# Suppressor in a high-copper pillar bath by dilution titration

## Problem

A copper pillar bath contains 60 g/L Cu and an unknown concentration $c$ of polyether suppressor. It is analysed by cyclic voltammetric stripping. In each potential cycle copper is deposited on a rotating disc and then dissolved; the charge of dissolution is the stripping charge $Q$.

**Convention.** $q = Q/Q_0$, with $Q_0$ the stripping charge in additive-free electrolyte. The endpoint of a titration is $q =$ 0.5.

**Premises**

- The additive-free electrolyte has the same Cu, acid and chloride concentrations as the bath. The suppressor standard is made up in this electrolyte too.
- Temperature, rotation rate and potential programme are the same in all runs.
- Under these conditions $q$ depends on the suppressor concentration alone and falls strictly as it rises. The other bath additives, as diluted in the cell, leave $q$ unchanged.
- Volumes add on mixing.

**Data**

| Quantity | Value |
|---|---|
| Additive-free electrolyte at start, both titrations, $V_0$ | 50 cm³ |
| Suppressor standard, $c_s$ | 1000 mg/L |
| Standard added at the endpoint, $V_s$ | 0.5 cm³ |
| Bath added, first reading: $V_1$; $q_1$ | 1.6 cm³; 0.521 |
| Bath added, second reading: $V_2$; $q_2$ | 1.8 cm³; 0.483 |
| Bound on the error of the bath endpoint volume, $\delta V$ | 0.02 cm³ |

Between the two bath readings, take $q$ as linear in the added volume.

**Find**

- (a) the calibration concentration $c_e$ in the cell at the endpoint;
- (b) the suppressor concentration $c$ in the bath;
- (c) the relative error of $c$ due to $\delta V$, with $c_e$ and $V_0$ held fixed;
- (d) the starting volume that brings this error to 0.5 % at the same $\delta V$.

## Solution

### (a) Calibration

The suppressor in the cell comes from the standard, in amount $c_s V_s$. The total volume is $V_0 + V_s$. Hence

$$c_e = \frac{c_s V_s}{V_0 + V_s}$$

$$c_e = \frac{(1000\ \text{mg/L})(0.5\ \text{cm}^3)}{50\ \text{cm}^3 + 0.5\ \text{cm}^3} = 9.90\ \text{mg/L}$$

### (b) Bath concentration

**Copper in the cell.** Both liquids contain copper at $c_{\text{Cu}}$, so the mixture contains

$$\frac{V_0 c_{\text{Cu}} + V c_{\text{Cu}}}{V_0 + V} = c_{\text{Cu}}$$

The same balance holds for acid and chloride. The addition therefore changes $q$ through the suppressor alone.

**Endpoint volume.** Linear interpolation to $q_e =$ 0.5 gives

$$V = V_1 + (V_2 - V_1)\,\frac{q_1 - q_e}{q_1 - q_2}$$

$$V = 1.6\ \text{cm}^3 + (0.20\ \text{cm}^3)\,\frac{0.021}{0.038} = 1.711\ \text{cm}^3$$

**Dilution formula.** The suppressor concentration in the cell is $cV/(V_0+V)$. Since $q$ is strictly decreasing, equal $q$ means equal concentration:

$$\frac{cV}{V_0 + V} = c_e \quad\Rightarrow\quad \boxed{c = c_e\,\frac{V_0 + V}{V}}$$

$$c = (9.90\ \text{mg/L})\,\frac{51.71\ \text{cm}^3}{1.711\ \text{cm}^3} = 299\ \text{mg/L}$$

### (c) Endpoint error

Take the logarithm and differentiate at fixed $c_e$ and $V_0$:

$$\frac{d\ln c}{dV} = \frac{1}{V_0+V} - \frac{1}{V} = -\frac{V_0}{V(V_0+V)}$$

To first order in $\delta V$,

$$\boxed{\left|\frac{\delta c}{c}\right| = \frac{V_0\,\delta V}{V(V_0+V)}}$$

The minus sign in the derivative means that a volume read too large gives a concentration that is too low.

$$\left|\frac{\delta c}{c}\right| = \frac{(50\ \text{cm}^3)(0.02\ \text{cm}^3)}{(1.711\ \text{cm}^3)(51.71\ \text{cm}^3)} = 1.13\ \%$$

In absolute terms, $|\delta c| =$ 3.38 mg/L.

**Check with finite shifts.** Put $V \pm \delta V$ into the dilution formula and divide by $c(V)$:

$$\frac{c(V \pm \delta V)}{c(V)} - 1 = \mp\frac{V_0\,\delta V}{(V \pm \delta V)(V_0+V)}$$

- Endpoint at $V + \delta V$: $c$ shifts by −1.12 %.
- Endpoint at $V - \delta V$: $c$ shifts by +1.14 %.

The first-order value lies between the two magnitudes.

### (d) Larger starting volume

For the same bath and the same $c_e$, the dilution formula fixes

$$\frac{V_0}{V} = \frac{c}{c_e} - 1$$

So $V$ grows in proportion to $V_0$. If both are multiplied by $k$, the error formula gives

$$\frac{kV_0\,\delta V}{kV\,(kV_0 + kV)} = \frac{1}{k}\,\frac{V_0\,\delta V}{V(V_0+V)}$$

The relative error falls as $1/k$. The required factor is

$$k = \frac{1.13\ \%}{0.5\ \%} = 2.26$$

- Starting volume: $kV_0 =$ 113 cm³.
- Bath needed to reach the endpoint: $kV =$ 3.87 cm³.

The relative error of $c$ due to $\delta V$ is plotted against the starting volume, with $c =$ 299 mg/L, $c_e =$ 9.90 mg/L and $\delta V =$ 0.02 cm³ held fixed. It falls from 1.13 % at $V_0 =$ 50 cm³ to the required 0.5 % at 113 cm³, and the curve flattens as the volume grows, so each further cubic centimetre gains less.

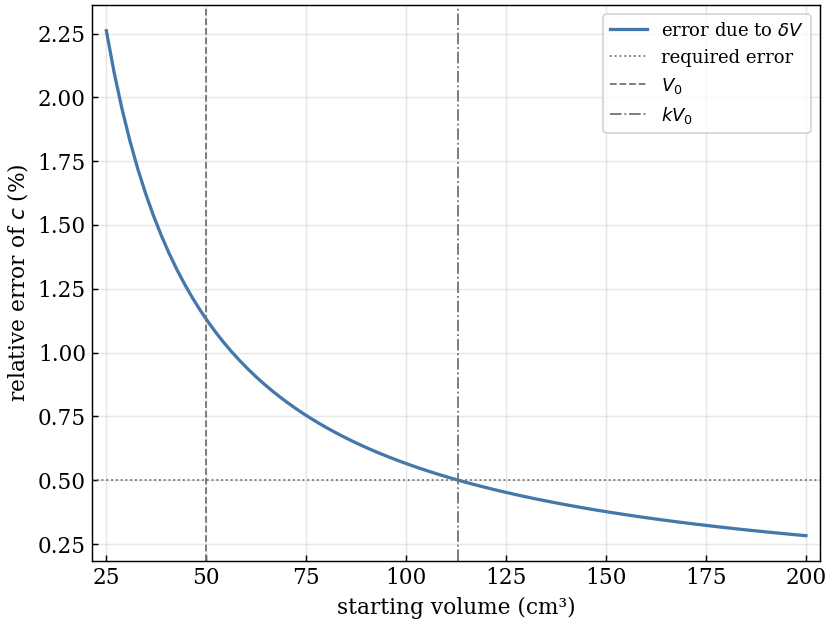

## Results

| Quantity | Value |
|---|---|
| $c_e$ | 9.90 mg/L |
| $c$ | 299 mg/L |
| Relative error from $\delta V$ | 1.13 % |
| Starting volume for 0.5 % error | 113 cm³ |